# Plasmon resonances of graphene ribbons and discs: scaling, edge phase and a terahertz design

**Conventions.** Fields vary as $e^{-i\omega t}$. The graphene is a sheet of zero thickness at $z=0$ between two half-spaces of relative permittivity $\varepsilon_1$ and $\varepsilon_2$, with mean $\kappa=(\varepsilon_1+\varepsilon_2)/2$. The elementary charge is $e$. Three premises hold throughout:

- The field is electrostatic (nonretarded limit).
- The current obeys a local Ohm's law, $\mathbf J=-\sigma\nabla\phi$, with uniform $\sigma$ inside the patch and $\sigma=0$ outside.
- The conductivity is the collision-free intraband one, $\sigma=ie^2E_F/(\pi\hbar^2\omega)$, with Fermi energy $E_F$ measured from the Dirac point.

## Problem 1: From sheet plasmon to scaling law

Find the plasmon wavenumber $q$ of an infinite sheet. Then show that a patch of size $L$ resonates when $qL$ equals a number fixed by shape and mode alone.

**Solution.** A charge density $\rho$ of in-plane wavenumber $k$ creates a potential $\phi\,e^{-k|z|}$. The jump of the electric displacement across the sheet gives $\varepsilon_0(\varepsilon_1+\varepsilon_2)k\phi=\rho$, so

$$\phi=\frac{\rho}{2\varepsilon_0\kappa k}.$$

Charge conservation, $i\omega\rho=\nabla\cdot\mathbf J$, becomes $i\omega\rho=\sigma k^2\phi=\sigma k\rho/(2\varepsilon_0\kappa)$. A free oscillation therefore has $k=q$ with

$$q(\omega)=\frac{2i\varepsilon_0\kappa\,\omega}{\sigma}=\frac{2\pi\varepsilon_0\kappa\hbar^2\omega^2}{e^2E_F}.$$

For a patch, let $\Theta$ be 1 inside and 0 outside, and set $u=2\varepsilon_0\kappa\phi$. The same two laws read

$$q\,\rho=-\nabla\cdot(\Theta\nabla u),\qquad u(\mathbf r)=\frac1{2\pi}\int\frac{\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^2r'.$$

Measure lengths in units of $L$. The integral contributes a factor $L$ and the two derivatives a factor $1/L^2$, so $q$ is replaced by $qL$ and no other parameter remains. The resonances are at $qL=\nu$, where $\nu$ is a pure number:

$$\omega=\sqrt{\frac{\nu\,e^2E_F}{2\pi\varepsilon_0\kappa\hbar^2L}}\;\propto\;\sqrt{\frac{E_F}{\kappa L}}.$$

What remains is to find $\nu$ for each shape.

## Problem 2: The ribbon as a one-dimensional eigenvalue problem

A long ribbon occupies $0<x<W$, and its fields do not vary along its length. Reduce the patch equation to one for the current $J(x)$ across the ribbon.

**Solution.** Use $\hat J(k)=\int J(x)e^{ikx}dx$, so that $d/dx$ becomes $-ik$. Then $\hat\rho=-ik\hat J/(i\omega)$ and $\hat u=\hat\rho/|k|$. The transform of $u'$ is

$$-ik\,\hat u=\frac{(-ik)^2\hat J}{i\omega|k|}=-\frac{|k|\hat J}{i\omega}.$$

Inside the ribbon $J=-\sigma u'/(2\varepsilon_0\kappa)$. Let $|D|$ denote the operator that multiplies a transform by $|k|$. Then

$$|D|J=qJ\quad(0<x<W),\qquad J=0\ \text{ outside}.$$

Since a harmonic function that decays above the plane has components $e^{-|k|z}$, $|D|J$ is also minus the normal derivative, at $z=0^+$, of the decaying harmonic extension of $J$. Problem 4 uses this form.

## Problem 3: The phase at one edge

Let the sheet fill $x>0$, and measure length in units of $1/q$. Impose $J\propto\sqrt x$ at the edge, which makes the current vanish and keeps the edge charge integrable. Find $J$ far from the edge.

**Solution.** The equation holds for $x>0$ alone, so $|D|J-J=g$ with an unknown $g$ that lives on $x<0$:

$$(|k|-1)\,\hat J(k)=\hat g(k).$$

Here $\hat J$ is analytic in the upper half-plane and $\hat g$ in the lower one. This is a Wiener–Hopf problem. Write

$$|k|-1=\frac{k^2-1}{|k|+1},\qquad |k|+1=M(k)\sqrt{1-ik}\,\sqrt{1+ik},\qquad M(k)=\frac{1+|k|}{\sqrt{1+k^2}}.$$

$M$ is even and tends to 1 at infinity. It splits as $M=M_+(k)M_+(-k)$, where for $\mathrm{Im}\,k>0$

$$\ln M_+(k)=\frac{k}{\pi i}\int_0^\infty\frac{\ln M(t)}{t^2-k^2}\,dt .$$

Sorting the factors by half-plane gives

$$\frac{(k^2-1)\hat J(k)}{M_+(k)\sqrt{1-ik}}=\hat g(k)\,M_+(-k)\sqrt{1+ik}.$$

Each side continues the other, so together they form an entire function. The edge condition means $\hat J\sim k^{-3/2}$, so this function is bounded, and by Liouville's theorem it is a constant $C$:

$$\hat J(k)=C\,\frac{M_+(k)\sqrt{1-ik}}{k^2-1}.$$

For $x>0$ the inverse transform is closed in the lower half-plane. The cut along the negative imaginary axis gives a superposition of decaying exponentials, which vanishes as $x\to\infty$. The poles at $k=\pm1$ leave

$$J\to-C|A|\sin(x+\theta),\qquad A=M_+(1)\sqrt{1-i}=|A|e^{-i\theta}.$$

Since $\sqrt{1-i}$ has phase $-\pi/8$, $\theta=\pi/8-\arg M_+(1)$. On the real axis the phase of $M_+(1)$ comes from the principal value:

$$\arg M_+(1)=-\frac1\pi\,\mathrm{P}\!\!\int_0^\infty\frac{\ln M(t)}{t^2-1}\,dt .$$

The principal value of $\int_0^\infty dt/(t^2-1)$ is zero, so $\ln M(t)$ may be replaced by $\ln[M(t)/\sqrt2]$. Substitute $t=\tan(v+\pi/4)$. Then $M=\sqrt2\cos v$ and $dt/(t^2-1)=dv/\sin2v$, which gives

$$\int_{-\pi/4}^{\pi/4}\frac{\ln\cos v}{\sin2v}\,dv=0,$$

because the integrand is odd. Hence $\theta=\pi/8$. In ordinary units,

$$J\propto\sin\!\left(qx+\frac{\pi}{8}\right).$$

The wave $e^{-iqx}$ travels to the edge and $e^{iqx}$ leaves it. Their ratio is the reflection coefficient of the current, $r_J=-e^{i\pi/4}$. A sine that vanished at the edge would have $r_J=-1$, so the edge adds a phase of $\pi/4$.

## Problem 4: The ribbon modes

(a) Join two edges into a resonance rule. (b) Compute the mode numbers without dropping the edge fields, and compare.

**Solution.** (a) Keep the oscillating part of each edge solution and drop the decaying part in the interior. The current must be proportional both to $\sin(qx+\pi/8)$ and to $\sin(q(W-x)+\pi/8)$. This requires the two arguments to add up to $n\pi$:

$$q_nW=n\pi-\frac{\pi}{4},\qquad n=1,2,\dots$$

This is an asymptotic rule, since it neglects the decaying part of each edge solution.

(b) Measure $x$ from the ribbon centre in units of $W/2$, and put $x=\cos\vartheta$. The eigenvalue is then $\lambda=qW/2$. Expand $J=\sum_k c_k\sin k\vartheta$.

With $x+iz=\frac12(w+1/w)$ and $w=re^{i\vartheta}$, the function $r^{-k}\sin k\vartheta$ is harmonic, decays above the plane and vanishes on the plane outside the ribbon. On the ribbon $r=1$ and $dz/dr=\sin\vartheta$, so

$$|D|\sin k\vartheta=\frac{k\sin k\vartheta}{\sin\vartheta}.$$

Multiply the eigenvalue equation by $\sin j\vartheta$ and integrate over $dx$:

$$\frac{\pi}{2}\,j\,c_j=\lambda\sum_kS_{jk}c_k,\qquad S_{jk}=\int_0^\pi\sin j\vartheta\,\sin k\vartheta\,\sin\vartheta\,d\vartheta .$$

For $j+k$ odd, $S_{jk}=0$. For $j+k$ even,

$$S_{jk}=\frac1{1-(j-k)^2}-\frac1{1-(j+k)^2}.$$

Odd indices therefore give currents symmetric about the centre, and even indices antisymmetric ones. Diagonalising truncated matrices gives:

| $n$ | $qW$ from the matrices | $n\pi-\pi/4$ |
|---|---|---|
| 1 | 2.3155 | 2.3562 |
| 2 | 5.5095 | 5.4978 |
| 3 | 8.6336 | 8.6394 |
| 4 | 11.784 | 11.781 |

The difference shrinks from each row to the next. For the lowest mode, the phase rule puts the frequency 0.87 percent too high, because $\omega\propto\sqrt{qW}$.

## Problem 5: The disc dipole

Find $qR$ for the lowest mode of a disc of radius $R$ whose charge varies as $\cos\alpha$ with the polar angle $\alpha$.

**Solution.** Set $R=1$ and write $\rho=f(r)\cos\alpha$, with

$$f(r)=\int_0^\infty F(k)J_1(kr)\,k\,dk .$$

In this problem $J_1$ is a Bessel function and $j_l$ a spherical Bessel function. Expand $F$ in $F_n=j_{2n+1}(k)$, $n=0,1,\dots$. By the Weber–Schafheitlin integral, the corresponding $f_n$ vanish for $r>1$. The first one is $f_0=r/\sqrt{1-r^2}$ inside the disc.

The radial part of $u$ follows in two ways. First, the Coulomb law divides $F$ by $k$. Second, inside the disc $-\nabla^2u=q\rho$ with zero radial current at the edge, so

$$u(r)=q\int_0^1g(r,s)f(s)\,s\,ds,\qquad g=\frac12\left(\frac{r_<}{r_>}+rs\right),$$

where $r_<$ and $r_>$ are the smaller and larger of $r$ and $s$. The second term in $g$ makes $\partial g/\partial r$ vanish at $r=1$. The first term equals $\int_0^\infty J_1(kr)J_1(ks)\,dk/k$.

Equate the two forms of $u$, multiply by $f_m(r)\,r$ and integrate. This gives $\sum_nV_{mn}c_n=q\sum_nG_{mn}c_n$ with

$$V_{mn}=\int_0^\infty F_mF_n\,dk=\frac{\pi\,\delta_{mn}}{2(4n+3)},$$

$$G_{mn}=\int_0^\infty\frac{F_mF_n}{k}\,dk+\frac{p_mp_n}{2},\qquad p_n=\int_0^1f_ns^2ds=\lim_{k\to0}\frac{2F_n}{k}.$$

Since $j_l\propto k^l$ at small $k$, the single nonzero moment is $p_0=2/3$. The Weber–Schafheitlin integral then gives

$$G_{mn}=\frac{(-1)^{m+n}}{2\,[1-4(m-n)^2](m+n+1)(m+n+2)}+\frac29\,\delta_{m0}\delta_{n0}.$$

With one function,

$$qR\approx\frac{\pi/6}{1/4+2/9},$$

which is 1.1088. Larger matrices lower this to the disc dipole value $qR=$ 1.098.

## Problem 6: A 4 µm ribbon on oxide at 3 THz

An isolated graphene ribbon of width 4 µm lies on a silicon dioxide layer with air above. The oxide is modelled as a half-space of assumed relative permittivity 3.9. (a) Which Fermi energy places the lowest mode at 3 THz? (b) Which carrier density does this need, for an assumed Dirac velocity of 10⁶ m/s? (c) Where are the next two modes? (d) Which disc has its dipole at the same frequency? (e) Check the premises of a nonretarded field and of a local, intraband conductivity.

**Solution.** (a) The mean permittivity is $\kappa=$ 2.45. With $\nu_1=q_1W$ from the matrix column of the table, the plasmon wavenumber is $q_1=\nu_1/W=$ 0.579 µm⁻¹. Solving the scaling law for the Fermi energy,

$$E_F=\frac{2\pi\varepsilon_0\kappa\hbar^2\omega^2W}{\nu_1e^2},$$

gives 226 meV for this model.

(b) Counting two spins and two valleys in the linear bands at zero temperature, $n_s=E_F^2/(\pi\hbar^2v_F^2)$, which is 3.76 × 10¹² cm⁻².

(c) At fixed $E_F$, $\kappa$ and $W$ the frequency grows as $\sqrt{\nu_n}$. The second mode lies at 4.63 THz and the third at 5.79 THz. The second has an antisymmetric current, so its net current across the ribbon is zero and a uniform field does not drive it.

(d) Equal frequency in the same surroundings and at the same $E_F$ means equal $q$. The disc radius is the value of $qR$ from Problem 5 divided by $q_1$, which gives a diameter of 3.79 µm, slightly less than the ribbon width.

(e) Three ratios must be small:

| Premise | Ratio | Value |
|---|---|---|
| Nonretarded field, taken in the oxide | $\sqrt{\varepsilon_2}\,\omega/(cq_1)$ | 0.21 |
| Local conductivity | $v_Fq_1/\omega$ | 0.031 |
| Intraband response | $\hbar\omega/(2E_F)$ | 0.027 |

The first is the largest of the three. The absence of collisions remains a premise of the design.

For a redesign in the same model, the frequency is unchanged when $E_F$ and $W$ are scaled by the same factor. Halving $W$ at fixed $E_F$ raises every mode frequency by $\sqrt2$.

The ribbon width $W$ is varied in the figure, which shows the frequencies of the three lowest modes with $E_F=$ 226 meV and $\kappa=$ 2.45 held fixed. All three fall as $1/\sqrt W$, so their ratios stay the same while their spacings shrink as the ribbon widens. At the marked design width the lowest curve passes through 3 THz.

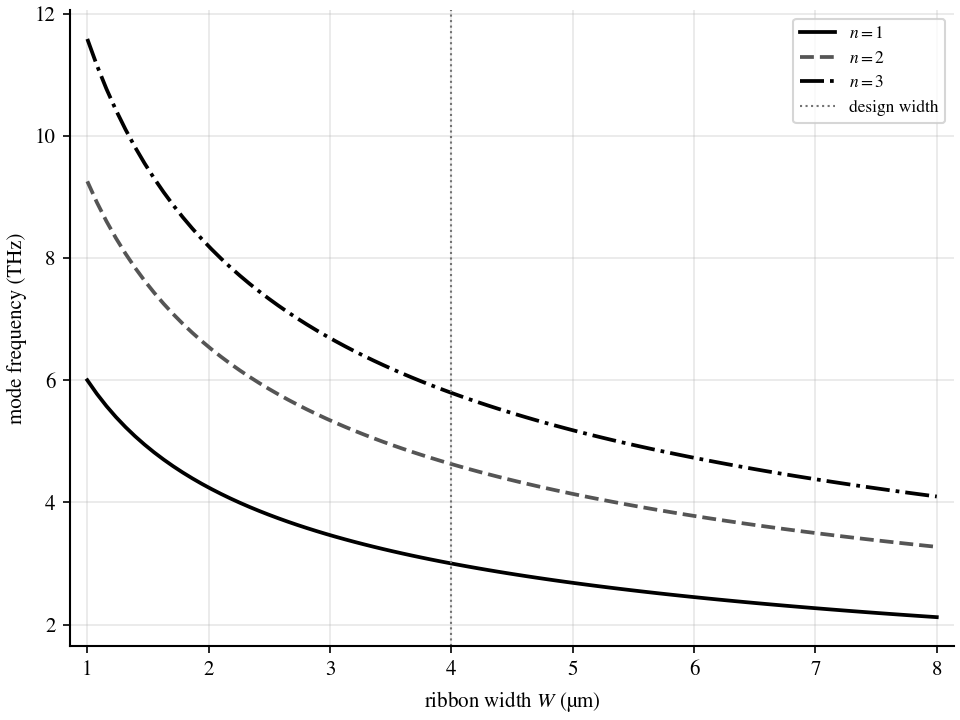

